In an ambipolar transistor, holes enter the channel from one end and electrons from the other, and they recombine in a narrow zone of width $W$ (total recombination divided by its rate at the centre). A colleague wants a wider zone and proposes thickening the gate insulator from $d=200$ nm to 800 nm. The estimate treats the gate as a local capacitor: the voltage at each point depends only on the net charge at that point.

Panel (a) compares this estimate with a drift-only model that solves the full electrostatics. Panel (b) shows the voltage amplitude $u$ produced by a sinusoidal ripple of net sheet charge $\sigma$ along the channel, with permittivity $\epsilon$ everywhere. The carriers overlap in a film of assumed thickness $\delta$.

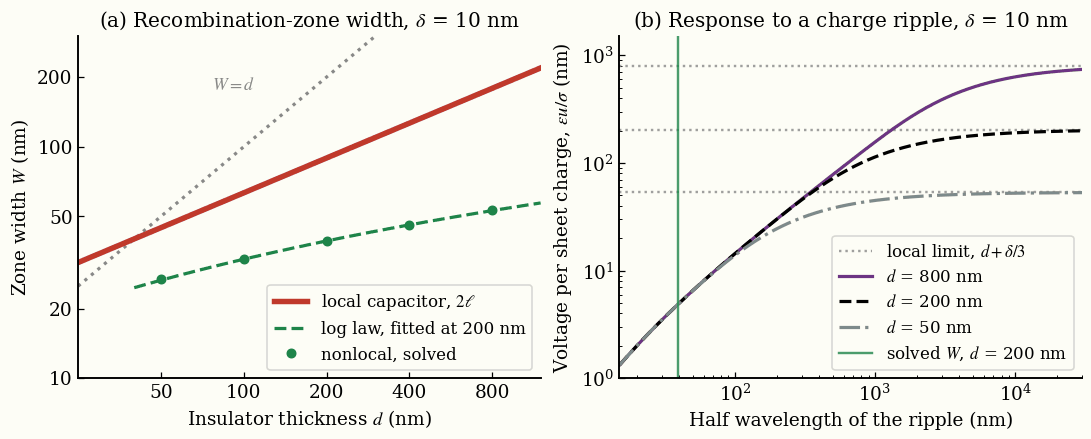

**Exercise**

1. By what factor does the zone widen under each treatment?
2. At the green line in (b), how far off is the local capacitor for $d=200$ nm, and what would the thicker insulator change there?
3. Reconcile your answers: where along the channel is the charge through which thickness affects the zone? Use the spacing of the points in (a) to test whether $W$ follows a power law.

**Solution**

**1.** The red line rises from about 90 to 180 nm, a factor of 2. The green points rise from about 39 to 53 nm, a factor of $53/39\approx1.4$.

**2.** The black curve crosses the green line near 5 nm, while its dotted limit lies near 200 nm. The capacitor therefore overstates the voltage of such a ripple about 40-fold. Thickening the insulator changes almost nothing, as all three curves coincide there. Neighbouring positive and negative stripes cancel each other's field before it reaches the gate.

**3.** Charge varying on the scale of the zone cannot sense the thickness, yet the solved zone widens. The influence must come from longer scales. The black and purple curves separate visibly only at half wavelengths of several hundred nanometres, some ten times $W$. The charge responsible is thus outside the zone: net positive on the hole side, net negative on the electron side.

Both sides add to the field at the centre, until image charge in the gate cancels their effect at distances beyond about $2d$. A thicker insulator lets more distant charge contribute. The stronger field carries the same current with fewer carriers, so they recombine more slowly and the zone widens.

A power law would multiply $W$ by a fixed factor at each doubling of $d$. The points read about 27, 33, 39, 46 and 53 nm: the factor falls from 1.22 to 1.15, while the increment stays at 6–7 nm. Nearly equal additions per doubling indicate a logarithm, not a power law, over this range.

The colleague gains about 14 nm, not 90. Those absolute values depend on $\delta=10$ nm, which is probably too small at the zone's centre; a thicker overlap would widen the zone.